Student: The problem says that a 1.8 V output with a 2 nH flip-chip connection rings, and it asks whether the ringing injects carriers that could trigger latch-up. It gives neither the resistance nor the capacitance. How can there be an answer?

Lecturer: Those two are the unknowns, and we will infer them from a waveform. First the model. An ideal source steps from 0 to V_DD = 1.8 V at t = 0. It drives a resistance R, the connection's inductance L and a capacitance C to ground, all in series and all constant. The pad voltage v is the voltage across C. Before the step, v and the current are zero. The supply rail and ground stay at fixed potentials.

One junction runs from the pad to the rail and has the forward voltage v − V_DD. Another runs from ground to the pad and has the forward voltage −v. Each carries no current until its forward voltage exceeds V_on, and injects beyond that. Their capacitance is counted in C. For this model we assume V_on = 0.6 V.

Student: But the pad passes V_on on every rising edge, long before it overshoots.

Lecturer: The upper junction sees the excess over the rail. Overshoot means v − V_DD, and that is what must not exceed V_on. Now the data, made up for the exercise and rounded as readings are. They belong to a reduced test step, with the rail held at V_DD:

Settled level: V_f = 0.90 V
First maximum: V₁ = 1.41 V
Second maximum: V₂ = 1.06 V
Time between these maxima: T = 0.57 ns

Each voltage has a standard uncertainty u_V = 0.01 V, and T has u(T) = 0.01 ns. The inductance is supplied separately as L = 2.0 nH with u(L) = 0.1 nH. We take the five errors as independent, with zero mean and with the rounding included. A ± will denote one standard uncertainty.

Student: Why a reduced step? I care about the full swing.

Lecturer: If a junction conducted, the record would no longer be the response of R, L and C alone. Here the highest reading lies below the rail, so the upper junction stays off. Since the three elements are constant, the values we infer hold at full swing too. With the junctions off, Kirchhoff's voltage law gives

LC v″ + RC v′ + v = V_DD,   (1)

where a prime is a time derivative. For the test step, replace V_DD by V_f. Define ω₀ = 1/√(LC), the damping ratio ζ = (R/2)√(C/L) and the decay rate σ = ζω₀ = R/(2L). For ζ < 1 put ω = ω₀√(1 − ζ²). The solution that starts from rest is

v = V_DD [1 − exp(−σt) (cos ωt + (σ/ω) sin ωt)],

and its derivative is

v′ = V_DD (ω₀²/ω) exp(−σt) sin ωt.

The extrema therefore lie at t = nπ/ω, with n = 1, 2, 3, …, and have the values

vₙ = V_DD [1 − (−1)ⁿ exp(−nδ)],   δ = πσ/ω = πζ/√(1 − ζ²).   (2)

Odd n gives the maxima. Even n gives the minima, which are not negative, so the lower junction stays off during a rising edge.

Student: You are going to test the first maximum and ignore the rest. Why should that be enough?

Lecturer: By (2), each overshoot is the preceding one times exp(−2δ), so with any damping the first is the largest. Its height is V_DD exp(−δ). It stays at or below V_on if and only if δ ≥ Λ, where Λ = ln(V_DD/V_on). To turn that into a damping ratio, square the definition of δ and solve for ζ:

ζ = δ/√(π² + δ²),   dζ/dδ = π²/(π² + δ²)^(3/2).   (3)

The derivative is positive, so the inequality keeps its direction. For V_DD > V_on the condition is

ζ ≥ ζ_min = ln(V_DD/V_on)/√(π² + [ln(V_DD/V_on)]²).   (4)

At equality the peak just touches the threshold. Our voltages give Λ = 1.099 and ζ_min = 0.330.

Student: You derived that for ζ < 1, yet (4) admits every larger ζ as well. And what if V_DD is below V_on?

Lecturer: For ζ > 1, replace (sin ωt)/ω in v′ by (sinh κt)/κ, with κ = ω₀√(ζ² − 1). For ζ = 1, replace it by t. Both are positive for t > 0, so v climbs to V_DD without overshoot. If V_DD ≤ V_on, then Λ ≤ 0 and δ ≥ Λ is met with any damping at all.

Student: Then let me fit R, L and C to the record. Why should I rely on a supplied inductance?

Lecturer: Because the record cannot separate the three. Equation (1) contains them through the products LC and RC. Multiply R and L by any positive factor and divide C by the same factor: both products are unchanged, and so is the whole waveform. One of the three has to come from elsewhere.

With L known, the inversion is direct. Call the test overshoot A = V₁ − V_f. Equation (2) gives A = V_f exp(−δ), so

δ = ln(V_f/A).   (5)

Successive maxima are T = 2π/ω apart. Hence σ = δω/π = 2δ/T and ω₀² = σ² + ω² = 4(π² + δ²)/T². From R = 2Lσ and C = 1/(Lω₀²),

R = 4Lδ/T,   C = T²/[4L(π² + δ²)].   (6)

The data give δ = 0.568, ζ = 0.178, R = 8.0 Ω and C = 3.98 pF.

Student: I distrust those digits. You subtract two readings and then take a logarithm.

Lecturer: So we carry the errors through. We work to first order: if a result changes by dy = Σ aₖ dxₖ and the errors of the xₖ are independent, then u(y)² = Σ aₖ² u(xₖ)². In (5), V_f appears twice, once in the numerator and once inside A. Collecting both terms,

dδ = dV_f/V_f − (dV₁ − dV_f)/A = [(V₁/V_f) dV_f − dV₁]/A,

so that

u(δ) = (u_V/A) √(1 + (V₁/V_f)²).   (7)

Your suspicion shows up in the denominator: the voltage error is measured against the overshoot A = 0.51 V. We get u(δ) = 0.036, and the derivative in (3) turns this into u(ζ) = 0.011.

Student: Suppose the voltage scale is wrong by a common factor. Those errors would not be independent.

Lecturer: Then dV₁/V₁ = dV_f/V_f, and the bracket in dδ vanishes. A common gain error drops out, because (5) contains a ratio of voltages.

Next, δ, T and L come from separate readings, so their errors are independent. Logarithmic differentiation of (6) gives

dR/R = dL/L − dT/T + dδ/δ,

dC/C = −dL/L + 2 dT/T − 2δ dδ/(π² + δ²).

For R, the contributions of L, T and δ are 5.0 %, 1.8 % and 6.4 %. For C they are 5.0 %, 3.5 % and 0.41 %. Adding in quadrature,

R = (8.0 ± 0.7) Ω,   C = (3.98 ± 0.24) pF.

The voltage readings make the largest contribution to the error of R, and the inductance makes the largest to that of C.

Student: You have adjusted two parameters to match one overshoot and one period. That match is guaranteed, so it tests nothing.

Lecturer: That is why I kept V₂ back. The second maximum is n = 3 in (2). With q = A/V_f = exp(−δ), the model predicts V_f(1 + q³) = 1.064 V. The residual r = V₂ − V_f(1 + q³) changes by

dr = dV₂ − 3q² dV₁ − (1 − 3q² − 2q³) dV_f,

which gives u(r) = 14 mV. The actual residual has a magnitude of 4 mV, less than one standard uncertainty. The model agrees with a reading that was not used to fix it.

Student: Then the verdict is ζ = 0.178 ± 0.011 against a required 0.330, and the output fails. But couldn't a wrong inductance be to blame?

Lecturer: Neither L nor T appears in (3), (4) or (5), so neither can change the verdict. The shortfall Λ − δ is 15 times u(δ). In volts, the linear circuit at full swing would overshoot by qV_DD, with the uncertainty qV_DD u(δ). That is (1.02 ± 0.04) V, above the assumed V_on. The linear solution holds until v reaches V_DD + V_on, so the pad does reach that level, and the model's junction injects.

Student: So I add a series resistor. How large?

Lecturer: Take a resistor that leaves L and C unchanged. By (4) and the definition of ζ, the total resistance must be at least

R_min = 2ζ_min √(L/C) = (4L/T) ζ_min √(π² + δ²),

where I used √(L/C) = Lω₀. That is 14.8 Ω. The amount to add is

ΔR = R_min − R = (4L/T) [ζ_min √(π² + δ²) − δ] = 6.8 Ω.   (8)

Student: I can do its error myself. At fixed V_on, dR_min/R_min = dL/L − dT/T + δ dδ/(π² + δ²), which gives u(R_min) = 0.78 Ω. In quadrature with u(R) = 0.66 Ω, that makes 1.03 Ω.

Lecturer: Your u(R_min) is right, but the last step requires independent errors, and R and R_min are built from the same L, T and δ. An overestimate of L raises both, so part of it cancels in the difference. Differentiate (8) as a whole. The derivative of √(π² + δ²) with respect to δ is ζ, so

d(ΔR) = ΔR (dL/L − dT/T) − (4L/T)(1 − ζ_min ζ) dδ.   (9)

The contributions of L, T and δ are 0.34 Ω, 0.12 Ω and 0.48 Ω. In quadrature they give u(ΔR) = 0.60 Ω, smaller than your figure. The term in δ supplies 64 % of the variance, so removing the voltage errors would gain more than removing those of L and T together.

Student: That is still a linearization. What if all the readings are off in the unfavorable direction at once?

Lecturer: Then use (5) and (8) directly. Let L, T, V₁ and V_f each range over two standard uncertainties on either side. Throughout that range δ stays below Λ, so ΔR is positive. The signs in (9) then show that ΔR grows with L and falls with T and with δ, while δ falls with V₁ and grows with V_f. The worst case is the corner with L and V₁ high and with T and V_f low. There the full formulas give ΔR = 9.26 Ω, and the first-order expression (9) gives 9.07 Ω.

An added 10 Ω exceeds both. With the central values it raises ζ to 0.401 and lowers the overshoot to 0.45 V. At the worst corner ζ is 0.345 and the overshoot is 0.57 V, still below V_on.

Compared with the central values, the worst corner gives the larger overshoot at every added resistance in the plot, which shows the linear circuit at V_DD = 1.8 V with L and C fixed along each curve. The overshoot falls to the assumed V_on = 0.6 V at 6.8 Ω for the central values, but only at 9.26 Ω for the worst corner. A resistor between these two crossings would protect the central circuit alone, whereas 10 Ω puts both curves below the threshold.

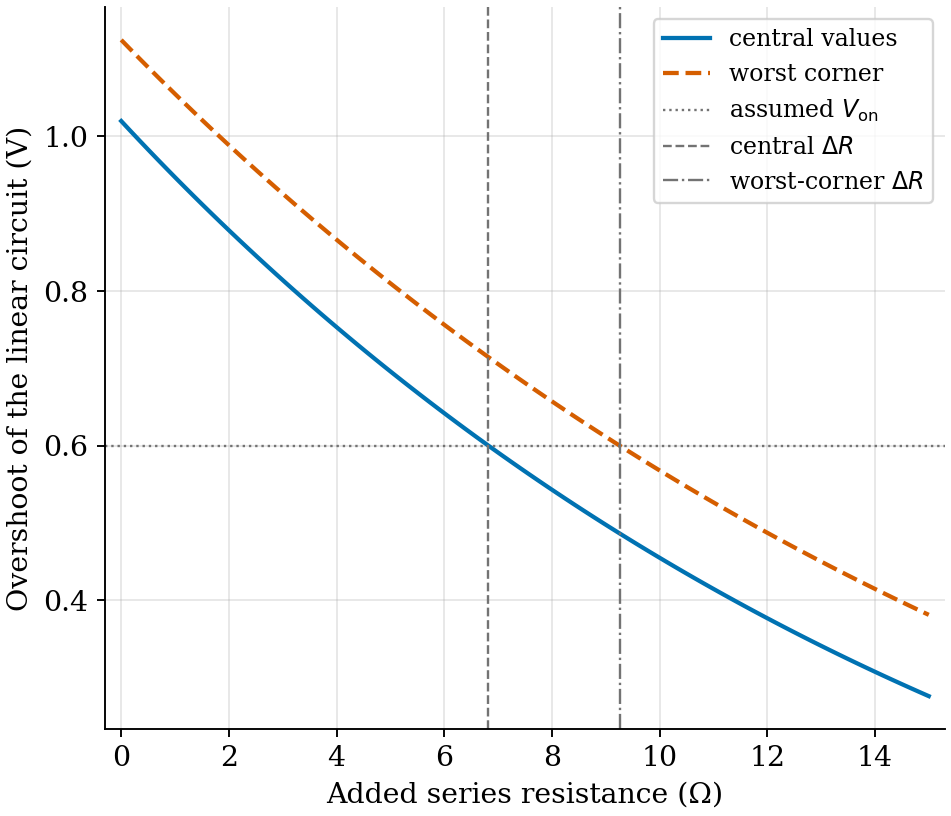

Student: All of which rests on a threshold that you assumed. The record says nothing about it.

Lecturer: Correct: R, C and ζ come from the data, whereas ζ_min and ΔR belong to the model with its assumed V_on. We can state that dependence separately. Since dΛ = −dV_on/V_on, the derivative in (3) gives

d(ΔR) = −2√(L/C) [π²/(π² + Λ²)^(3/2)] dV_on/V_on.

To first order, a threshold lower by 50 mV calls for another 1.0 Ω. The resistor we chose covers the whole range of readings for any threshold at or above the worst-corner overshoot.

Student: And the falling edge? So far you have protected the upper junction alone.

Lecturer: Let the pad start at rest at V_DD and let the source step to zero through the same R, L and C. By linearity the waveform is V_DD − v, with v the rising response. Its first minimum lies V_DD exp(−δ) below ground, and that is the forward voltage of the lower junction. With the same V_on, condition (4) applies unchanged. The inferred circuit, with ζ = 0.178, injects on both edges. With 10 Ω added it has ζ = 0.401, above ζ_min = 0.330, and a step from rest turns on neither junction.